# Repulsion and bond contraction at a metal surface: the Gupta second-moment potential

An atom at the surface of a gold contact film has fewer neighbours than an atom inside it. In the Gupta potential this changes its energy in two ways: the cohesive term falls as the square root of the number of neighbours, and the repulsive term falls linearly. The remaining bonds can also shorten. The problems below turn these three facts into surface energies.

**Model and conventions.** Nearest neighbours alone interact, and the list of neighbours stays fixed when atoms move. A bond has length $r=d(1+u)$, where $d$ is the bulk equilibrium bond length, so $u<0$ means contraction. An atom with $Z$ equal bonds has the energy

$$E(Z,u)=A\,Z\,e^{-pu}-\xi\sqrt{Z}\,e^{-qu},\qquad A,\xi>0,\quad p>q>0 .$$

The repulsion of a pair is $2Ae^{-pu}$, shared equally by its two atoms. Energies are measured from free atoms. The bulk coordination is $Z_b$, that of a surface atom is $Z_s$, and $x=Z_s/Z_b$ with $0<x<1$. The cohesive energy $E_{coh}$ is positive, and $a_s$ is the area per surface atom.

## Problem 1: Fix the repulsion from the bulk

Use equilibrium at $u=0$ to eliminate $A$, and find $E_{coh}$.

**Solution.** The derivative of the bulk energy is

$$\frac{dE}{du}=-pAZ_b\,e^{-pu}+q\,\xi\sqrt{Z_b}\,e^{-qu}.$$

It must vanish at $u=0$, which gives

$$AZ_b=\frac{q}{p}\,\xi\sqrt{Z_b}.$$

The repulsive energy in the bulk is therefore the fraction $q/p$ of the attractive energy. Since $E_{coh}=-E(Z_b,0)$,

$$E_{coh}=\xi\sqrt{Z_b}\left(1-\frac{q}{p}\right).$$

## Problem 2: Cut the crystal without moving atoms

Consider a face on which the top layer alone has missing neighbours. Find the surface energy $\gamma$ with all bonds held at $u=0$.

**Solution.** Put $Z_s=xZ_b$ into the energy and use Problem 1:

$$E(Z_s,0)=\xi\sqrt{Z_b}\left(\frac{q}{p}\,x-\sqrt{x}\right).$$

The excess over a bulk atom is $E(Z_s,0)+E_{coh}$. Replacing $\xi\sqrt{Z_b}$ by $E_{coh}/(1-q/p)$ gives

$$\gamma a_s=E_{coh}\,f(x),\qquad f(x)=\frac{(1-\sqrt{x})-\frac{q}{p}(1-x)}{1-q/p}.$$

Because $1-x=(1-\sqrt x)(1+\sqrt x)$, this factorises:

$$f(x)=(1-\sqrt{x})\left(1-\frac{q}{p-q}\sqrt{x}\right).$$

The first factor is the square-root law without repulsion, reached for $q/p\to0$. The second factor is smaller than 1: at a given $E_{coh}$, repulsion lowers the cost of the surface, because the cut removes the fraction $1-x$ of the repulsion but the smaller fraction $1-\sqrt x$ of the attraction.

The second factor is positive for every $x<1$ if $p\ge 2q$. If $p<2q$, it is negative for $\sqrt x$ between $(p-q)/q$ and 1, and such a surface would have negative energy. From here on, $p>2q$.

## Problem 3: Let the bonds contract

Let all $Z_s$ bonds of the atom change by the same $u$, and count the energy of this atom alone. Find the best $u$ and the binding energy.

**Solution.** Setting $dE/du=0$ at coordination $Z_s$ gives

$$e^{-(p-q)u}=\frac{q\,\xi}{pA\sqrt{Z_s}}=\sqrt{\frac{Z_b}{Z_s}}=x^{-1/2},$$

where the middle step uses Problem 1. Hence

$$u_s=\frac{\ln x}{2(p-q)}<0 .$$

This single stationary point is the minimum, since $E\to+\infty$ for $u\to-\infty$, $E\to0$ for $u\to+\infty$, and $E$ is negative at $u_s$.

At the minimum the repulsion is again $q/p$ of the attraction, so

$$-E(Z_s,u_s)=\xi\sqrt{Z_s}\,e^{-qu_s}\left(1-\frac qp\right)=E_{coh}\,x^{1/2}\,x^{-q/[2(p-q)]}.$$

Adding the exponents gives the power law

$$-E(Z_s,u_s)=E_{coh}\,x^{m},\qquad m=\frac{p-2q}{2(p-q)} .$$

The excess energy of the atom is now $E_{coh}\,g(x)$ with $g(x)=1-x^m$.

For few missing neighbours, expand both results in $\varepsilon=1-x$. The linear terms of $f$ and $g$ are both $m\varepsilon$. The first difference is quadratic:

$$f-g=\frac{pq}{8(p-q)^2}\,\varepsilon^2+\dots$$

Contraction thus enters one order later than the loss of neighbours.

## Problem 4: What the local result says about a real lattice geometry

Bonds within a surface layer are tied to the lattice below, and each bond belongs to two atoms. Show that $E_{coh}\,g(x)$ is nevertheless a lower bound for the relaxed surface energy per surface atom.

**Solution.** Let the $Z$ bonds of one atom have different strains $u_j$. Its energy is

$$E_i=A\sum_j e^{-pu_j}-\xi\sqrt{\sum_j e^{-2qu_j}} .$$

Define $w_j=e^{-2qu_j}$ with mean $\bar w$. The repulsion is $A\sum_j w_j^{\,p/(2q)}$. The power $p/(2q)$ exceeds 1, so the function is convex, and Jensen's inequality gives

$$\sum_j w_j^{\,p/(2q)}\ \ge\ Z\,\bar w^{\,p/(2q)} .$$

The attraction depends on $\bar w$ alone. Equal bonds are therefore best at any given $\bar w$, and Problem 3 supplies the minimum over $\bar w$:

$$E_i\ \ge\ -E_{coh}\left(\frac{Z}{Z_b}\right)^{m}.$$

Sum this over all atoms. Those below the top layer have $Z=Z_b$ and contribute no less than $-E_{coh}$ each. The fixed-bond crystal of Problem 2 is one allowed arrangement, so it gives an upper bound:

$$E_{coh}\,g(x)\ \le\ \gamma_{relaxed}\,a_s\ \le\ E_{coh}\,f(x).$$

Here $\gamma_{relaxed}$ belongs to the lowest energy at fixed neighbour list and fixed $a_s$.

## Problem 5: Get the energy scale from elastic constants

Express $E_{coh}$ through the bulk modulus $B$ and the volume per atom $\Omega$.

**Solution.** The second derivative of the bulk energy at $u=0$ is

$$\frac{d^2E}{du^2}=p^2AZ_b-q^2\xi\sqrt{Z_b}=q(p-q)\,\xi\sqrt{Z_b}=pq\,E_{coh}.$$

A uniform strain changes the volume per atom to $V=\Omega(1+u)^3$, so $dV=3\Omega\,du$ at $u=0$. The first derivative of the energy vanishes there, and

$$B=V\frac{d^2E}{dV^2}=\frac{1}{9\Omega}\frac{d^2E}{du^2}\quad\Rightarrow\quad E_{coh}=\frac{9B\Omega}{pq}.$$

For a cubic crystal, $B=(C_{11}+2C_{12})/3$.

## Problem 6: Gold contact film, (111) and (100) faces

The model of gold has the given exponents $p=$ 10.2 and $q=$ 4.04. Compiled room-temperature values (listed by D. N. Blaschke) are $C_{11}=$ 192.44 GPa and $C_{12}=$ 162.98 GPa; their $B$ is used as the bulk modulus of the model. The bond length is an assumed parameter, $d=$ 0.29 nm. Find the surface energies and the local contraction.

**Solution.** The condition $p>2q$ holds, and the exponent of the power law is $m=$ 0.172. The elastic constants give $B=$ 173 GPa.

In an fcc crystal $Z_b=12$ and $\Omega=d^3/\sqrt2$. Problem 5 then gives $E_{coh}=$ 4.06 eV for the model.

A (111) surface atom keeps 6 neighbours in its layer and 3 below. A (100) surface atom keeps 4 in its layer and 4 below. On both faces, atoms of the second layer keep all 12, as Problem 2 requires.

| Quantity | (111) | (100) |
|---|---|---|
| $Z_s$ | 9 | 8 |
| $x$ | 3/4 | 2/3 |
| $a_s$ | $\sqrt3\,d^2/2$ | $d^2$ |
| Square-root law, $1-\sqrt x$ | 0.134 | 0.184 |
| With repulsion, $f(x)$ | 0.0579 | 0.0852 |
| With local contraction, $g(x)$ | 0.0483 | 0.0674 |
| Local bond strain $u_s$ (%) | −2.34 | −3.29 |
| $\gamma$, fixed bonds (J/m²) | 0.517 | 0.660 |
| Lower bound on relaxed $\gamma$ (J/m²) | 0.432 | 0.522 |

On the (111) face, repulsion multiplies the square-root cost by 0.432. Relaxation can then remove at most 16.6 % of the fixed-bond value.

The excess energy per surface atom, in units of $E_{coh}$, is plotted against the fraction $x$ of neighbours kept, with the gold exponents $p=$ 10.2 and $q=$ 4.04 held fixed. On both faces, repulsion lowers the square-root law by much more than local contraction then lowers $f$. The curves $f$ and $g$ merge with a common slope as $x\to1$ and separate as more neighbours are lost.

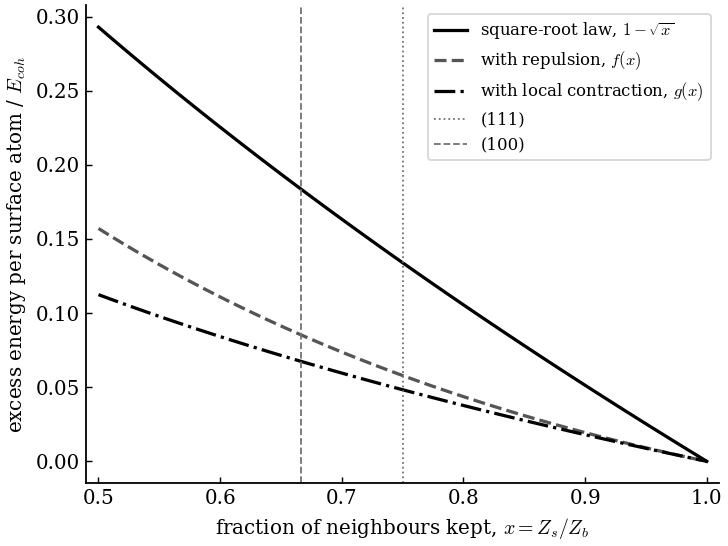

The lower bound for (100) lies above the fixed-bond value for (111). The relaxed (111) face therefore has the lower surface energy in this model. This ranking does not depend on the assumed $d$: at given $B$, $p$ and $q$, each $\gamma$ is proportional to $\Omega/a_s$ and hence to $d$, which cancels in the comparison.

## Problem 7: Move the top (111) layer of gold

Move the whole top layer along the surface normal and hold all other atoms. Find the strain $u$ of the bonds between the first two layers, and tighten the upper bound on $\gamma_{relaxed}$.

**Solution.** A top atom has 6 bonds at zero strain and 3 at strain $u$. A second-layer atom has 9 bonds at zero strain and 3 at strain $u$. With $t=e^{-2qu}$, the excess energy of one atom from each layer is $E_{coh}\,k(u)$, where

$$k(u)=2+\frac{1}{1-q/p}\left[\frac qp\,\frac{5+2e^{-pu}}{4}-\frac{\sqrt{2+t}+\sqrt{3+t}}{2}\right].$$

At $u=0$ this returns $f(3/4)$. The derivative of the square bracket at $u=0$ is

$$\frac q2\left(\frac1{\sqrt3}-\frac12\right)>0,$$

so the energy falls when the layer moves inward. Setting $dk/du=0$ gives

$$e^{-(p-2q)u}=\frac{1}{\sqrt{2+t}}+\frac{1}{\sqrt{3+t}} .$$

For the gold model the root is $u=$ −2.20 %. Each top atom sits above the centre of a triangle of second-layer atoms, at horizontal distance $d/\sqrt3$ from each. The layer spacing is thus $d\sqrt{(1+u)^2-1/3}$, and it changes by −3.32 %.

At the root, $k=$ 0.0548. This lies between $g(3/4)=$ 0.0483 and $f(3/4)=$ 0.0579, as Problem 4 demands. Since the moved layer is an allowed arrangement, the relaxed (111) surface energy of the model is confined to

$$\frac{E_{coh}\,g(3/4)}{a_s}\ \le\ \gamma_{relaxed}\ \le\ \frac{E_{coh}\,k(u)}{a_s},$$

that is, between 0.432 and 0.490 J/m² at the assumed bond length.